# How does the peak voltage on a leaky film under a scanned P⁺ spot respond when one parameter changes?

## Question

A P⁺ spot is scanned at $f$ = 2 kHz over a Ta₂O₅ film of thickness $d$ = 50 nm on a grounded conducting substrate. The spot is uniform and has a length $w$ = 2 cm along the scan. It sweeps a line of length $L$ = 20 cm at constant speed, in one direction, with instantaneous return. I am looking at a point near the middle of the line, which the spot crosses once per period.

I represent the film by a model ohmic dielectric with an assumed relative permittivity $\varepsilon_r$ = 25 and an assumed resistivity $\rho$ = 2 × 10⁸ Ω cm. While the spot covers the point, the surface receives an assumed net current density $J$ = 10 mA/cm².

What happens to the peak voltage across the film, in sign and size, if I make one of these changes at a time?

1. Double the net current density.
2. Double the film thickness.
3. Double the scan frequency, keeping the spot and the scan length.
4. Double the permittivity.
5. Halve the resistivity.
6. Double the spot length along the scan at fixed total current, so that $J$ is halved.
7. Double the scan length at fixed spot speed.

Can the signs be seen before solving anything? In particular, doubling the frequency halves the charge delivered per pass. Does it halve the peak voltage?

## Answer

Changes 1 and 2 double the peak voltage. Each of the other five lowers it, by less than half. In your model, doubling the frequency lowers the peak by 19.4 %: the peak stands on a mean voltage that is set by the leakage, and the frequency does not affect that mean. All the numbers below belong to the model film with your assumed parameters.

### Premises and conventions

Let $V$ be the potential of the top surface relative to the substrate. The net current density counts the ions together with any electrons that arrive or leave, and $J>0$ means that positive charge accumulates. I take the following as premises:

- The charge is deposited at the top surface and leaks straight down through the film, with no lateral flow.
- The resistivity $\rho$ and the absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ are constants, independent of field, time and irradiation.
- The incoming current density $j(t)$ equals $J$ during a pass and zero between passes, whatever the value of $V$.

The period is $T=1/f$ = 0.500 ms. The spot covers the point for a fraction $D=w/L$ = 0.100 of it, so a pass lasts $t_p=DT$ = 0.0500 ms. The formulas hold for $0<D<1$, and change 6 needs $D<1/2$ to begin with.

The surface holds a charge $\varepsilon V/d$ per unit area and loses it through a leakage current density $V/(\rho d)$. Conservation of charge gives

$$\frac{\varepsilon}{d}\,\frac{dV}{dt}+\frac{V}{\rho d}=j(t). \tag{1}$$

The relaxation time is the product of the resistance and the capacitance, from which the thickness and the area cancel:

$$\tau=\rho\varepsilon .$$

Here $\tau$ = 0.443 ms, which lies between $t_p$ and $T$.

### First by reasoning: a pedestal and a ripple

Once the voltage repeats from period to period, the film must leak as much charge in a period as it receives. Averaging (1) over a period removes the derivative and leaves

$$\bar V=JD\,\rho d. \tag{2}$$

This pedestal is 1 V. It contains neither the permittivity nor, at fixed $D$, the frequency.

To estimate the ripple on top of it, replace the leakage current density by its mean value $JD$. The surface then charges at the rate $J(1-D)$ during a pass and discharges at the rate $JD$ between passes. The voltage is a triangular wave with a full swing $J(1-D)t_p d/\varepsilon$. The mean of a triangular wave lies halfway between its extremes, so the peak is estimated as

$$V_{\rm est}=\bar V+B,\qquad B=\frac{J t_p(1-D)\,d}{2\varepsilon}. \tag{3}$$

For your parameters $B$ = 0.508 V and $V_{\rm est}$ = 1.51 V. Each change can now be judged by what it does to the two terms.

**1. Twice the current density.** Equation (1) is linear, so the pedestal and the ripple both double, and the peak doubles with them.

**2. Twice the thickness.** The resistance doubles, which doubles the pedestal. The capacitance halves, which doubles the ripple. The peak voltage doubles, while the field $V/d$ stays the same.

**3. Twice the frequency.** Each pass brings half the charge, but passes come twice as often. The pedestal stays and the ripple halves. The peak should fall to $\bar V+B/2$, which is 0.832 of its former value.

**4. Twice the permittivity.** The same charge lands on twice the capacitance, and the resistance is unchanged. Again the pedestal stays and the ripple halves, so the predicted factor is the same as for change 3.

**5. Half the resistivity.** Half the voltage suffices to carry the mean current, so the pedestal halves. The charge per pass and the capacitance are unchanged, so $B$ stays. The peak should fall to $\bar V/2+B$, a factor of 0.668.

**6. A spot twice as long.** Both $JD$ and the charge per pass $Jt_p$ are unchanged. The pass lasts longer, however, so more of its charge leaks away before it ends. The factor $1-D$ in $B$ becomes $1-2D$, and the peak should fall by a factor of 0.963.

**7. A scan twice as long at the same speed.** The pass is unchanged, but the wait between passes grows: $T$ doubles and $D$ halves. The pedestal halves, while $1-D$ in $B$ becomes $1-D/2$. Together these predict a factor of 0.687.

### Then by calculation: the periodic solution

Define

$$x=\frac{t_p}{\tau},\qquad y=\frac{T}{\tau},\qquad V_s=J\rho d .$$

Here $V_s$ is the voltage that an uninterrupted current would produce. For your parameters $x$ = 0.113, $y$ = 1.13 and $V_s$ = 10 V.

During a pass that starts from a voltage $V_a$ at $t=0$, the solution of (1) is

$$V(t)=V_s+(V_a-V_s)\,e^{-t/\tau}.$$

Between passes the voltage decays as $e^{-t/\tau}$. A film that starts uncharged therefore stays below $V_s$, charges throughout each pass and discharges throughout each gap. Its peaks come at the ends of the passes.

Call the $n$th peak $V_n$. The following gap multiplies it by $e^{-(y-x)}$, and the next pass gives

$$V_{n+1}=V_s+\left(V_n e^{-(y-x)}-V_s\right)e^{-x}=V_n e^{-y}+V_s\left(1-e^{-x}\right).$$

Starting from $V_1=V_s(1-e^{-x})$, this builds a geometric series:

$$V_n=V_s\left(1-e^{-x}\right)\sum_{k=0}^{n-1}e^{-ky}=V_{\max}\left(1-e^{-ny}\right),$$

with the limit

$$\boxed{V_{\max}=J\rho d\;\frac{1-e^{-t_p/\tau}}{1-e^{-T/\tau}}} \tag{4}$$

Your model film reaches $V_{\max}$ = 1.58 V, which is a field of 316 kV/cm. Before the next pass it falls to $V_{\max}e^{-(y-x)}$ = 0.571 V. The peaks come within one percent of $V_{\max}$ after 5 passes. All comparisons below are between such periodic states.

To connect (4) with the reasoning above, expand it in powers of $y$ at fixed $D=x/y$:

$$V_{\max}=\bar V\left[1+\frac{y-x}{2}+\frac{(y-x)(y-2x)}{12}+\dots\right].$$

Since $\bar V(y-x)/2=B$, the first two terms are the estimate (3). The third term is 0.077 V, against an actual difference $V_{\max}-V_{\rm est}$ of 0.070 V.

### The signs hold for any relaxation time

The estimate rests on an expansion in $T/\tau$, but the signs can be proved without it. Introduce

$$g(u)=u\,\frac{d}{du}\ln\left(1-e^{-u}\right)=\frac{u}{e^u-1}.$$

Its reciprocal is $1+u/2!+u^2/3!+\dots$, which increases from 1 without bound for $u>0$. Hence $g$ decreases from 1 to 0. Because $0<x<y$, we have $0<g(y)<g(x)<1$, and the difference

$$s=g(x)-g(y)$$

lies strictly between 0 and 1.

Take the logarithm of (4) and vary it, remembering that $\tau$ contains both $\rho$ and $\varepsilon$. To first order in the variations,

$$\delta\ln V_{\max}=\delta\ln J+\delta\ln d+(1-s)\,\delta\ln\rho-s\,\delta\ln\varepsilon+g(x)\,\delta\ln t_p-g(y)\,\delta\ln T. \tag{5}$$

The sensitivity to a parameter $p$ is $\partial\ln V_{\max}/\partial\ln p$, the percentage change of the peak per percent of change in $p$. It follows from (5) once we note which quantities move together.

| Parameter raised | What moves in (5) | Sensitivity | Value in your model |
|---|---|---|---|
| Current density | $J$ | $1$ | 1 |
| Thickness | $d$ | $1$ | 1 |
| Frequency | $t_p,\,T\propto 1/f$ | $-s$ | −0.405 |
| Permittivity | $\varepsilon$ | $-s$ | −0.405 |
| Resistivity | $\rho$ | $1-s$ | 0.595 |
| Spot length | $t_p\propto w$, $J\propto 1/w$ | $g(x)-1$ | −0.0554 |
| Scan length at fixed speed | $T\propto L$ | $-g(y)$ | −0.539 |

None of these sensitivities can change sign, so a finite change acts in the same direction as a small one. The last five have magnitudes strictly between 0 and 1. Integrating them over a factor of two shows that each of changes 3 to 7 multiplies the peak by a number between $1/2$ and 1.

### The sizes of the finite changes

The identity $1-e^{-2u}=(1-e^{-u})(1+e^{-u})$ gives each ratio in closed form. Doubling the frequency, for example, halves both $x$ and $y$ and leaves $V_s$ alone:

$$\frac{V'_{\max}}{V_{\max}}=\frac{1-e^{-x/2}}{1-e^{-x}}\cdot\frac{1-e^{-y}}{1-e^{-y/2}}=\frac{1+e^{-y/2}}{1+e^{-x/2}}.$$

Doubling the permittivity makes the same replacements in (4), so changes 3 and 4 are equivalent for the peak voltage. Change 5 halves $V_s$ and doubles both $x$ and $y$. Change 6 halves $V_s$ and doubles $x$. Change 7 doubles $y$. In the table, $x$ and $y$ keep their values from before the change.

| Change | Ratio from (4) | Estimated from (3) | Calculated from (4) | New peak (V) |
|---|---|---|---|---|
| 1. $J$ doubled | $2$ | 2 | 2 | 3.16 |
| 2. $d$ doubled | $2$ | 2 | 2 | 3.16 |
| 3. $f$ doubled | $\dfrac{1+e^{-y/2}}{1+e^{-x/2}}$ | 0.832 | 0.806 | 1.27 |
| 4. $\varepsilon$ doubled | $\dfrac{1+e^{-y/2}}{1+e^{-x/2}}$ | 0.832 | 0.806 | 1.27 |
| 5. $\rho$ halved | $\dfrac{1+e^{-x}}{2(1+e^{-y})}$ | 0.668 | 0.715 | 1.13 |
| 6. $w$ doubled | $\dfrac{1+e^{-x}}{2}$ | 0.963 | 0.947 | 1.49 |
| 7. $L$ doubled | $\dfrac{1}{1+e^{-y}}$ | 0.687 | 0.756 | 1.19 |

The estimate has the right sign in every row. Its two largest misses are in rows 5 and 7, the changes that double the expansion parameter $y$. Among the five reductions, halving the resistivity is the strongest and lengthening the spot is the weakest.

### How the sizes depend on the assumed resistivity

Equation (4) has three limits:

- For $\tau\ll t_p$, the voltage saturates during each pass. Then $V_{\max}\to J\rho d$ and $s\to0$.
- For $t_p\ll\tau\ll T$, the film keeps the charge during a pass and loses it before the next. Then $V_{\max}\to Jt_p d/\varepsilon$ and $s\to1$.
- For $\tau\gg T$, the film averages over many passes. Then $V_{\max}\to\bar V$ and $s\to0$.

Your guess that twice the frequency gives half the peak is the middle limit, which requires $D\ll1$. At your value of $D$, a numerical search over $y$ gives a largest $s$ of 0.741, reached at $\tau$ = 0.113 ms.

The next table repeats the calculation with three further assumed resistivities and everything else as in the question. The last three columns are ratios of the new peak to the old.

| $\rho$ (Ω cm) | $\tau$ (ms) | $V_{\max}$ (V) | $f$ doubled | $\rho$ halved | $w$ doubled |
|---|---|---|---|---|---|
| 2 × 10⁶ | 0.00443 | 0.100 | 0.996 | 0.500 | 0.500 |
| 2 × 10⁷ | 0.0443 | 0.677 | 0.640 | 0.662 | 0.662 |
| 2 × 10⁸ | 0.443 | 1.58 | 0.806 | 0.715 | 0.947 |
| 2 × 10⁹ | 4.43 | 10.5 | 0.975 | 0.525 | 0.994 |

In the leakiest film the peak follows the instantaneous current density. Lengthening the spot nearly halves it, whereas doubling the frequency changes it by less than one percent. In the most resistive film the peak is close to the pedestal, and each of these two changes lowers it by less than three percent.

### The floor set by the pedestal

A voltage that varies in time has a peak above its mean, so $V_{\max}>\bar V$. Changes 3, 4 and 6 leave $\bar V$ unchanged, and no repetition or combination of them can take the peak below it. For your model film they can remove at most 36.6 % of the present peak. Solving (4) for a peak one tenth above the pedestal, with the frequency as the variable, gives 10.5 kHz. To bring the peak below 1 V, equation (2) requires a smaller mean current density $JD$, a smaller resistivity or a thinner film.

The plot below shows the peak (4) against the scan frequency, with $D$ = 0.100 and the other parameters as in the question, together with the estimate (3) and the voltage $Jt_p d/\varepsilon$ that one pass would produce without leakage. That last voltage halves whenever $f$ doubles, but the peak falls less steeply everywhere, from nearly $V_s$ = 10 V in a slow scan toward the pedestal of 1 V in a fast one. At your 2 kHz the peak is already leveling off, and the estimate follows it closely from there to higher frequencies.

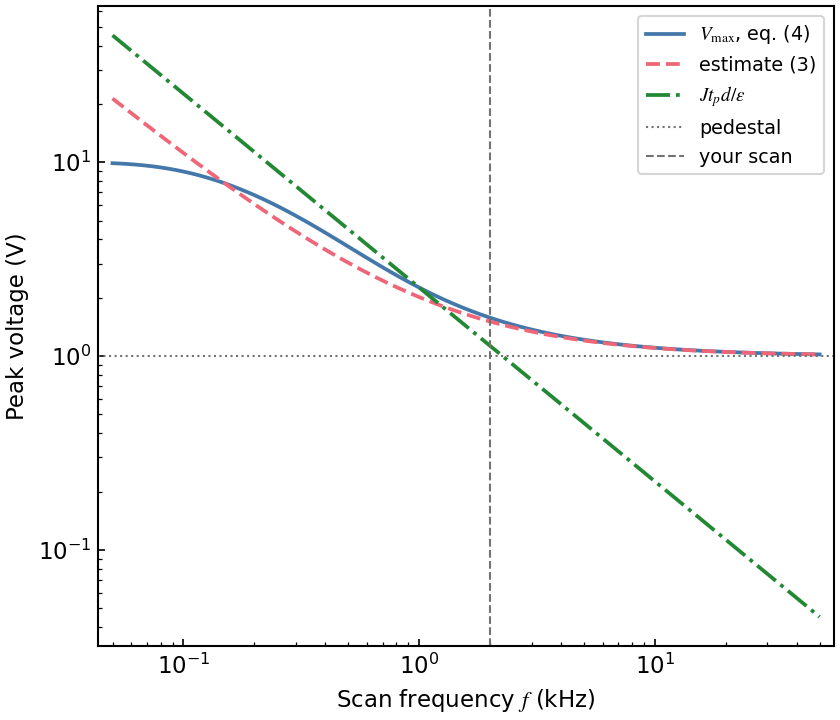

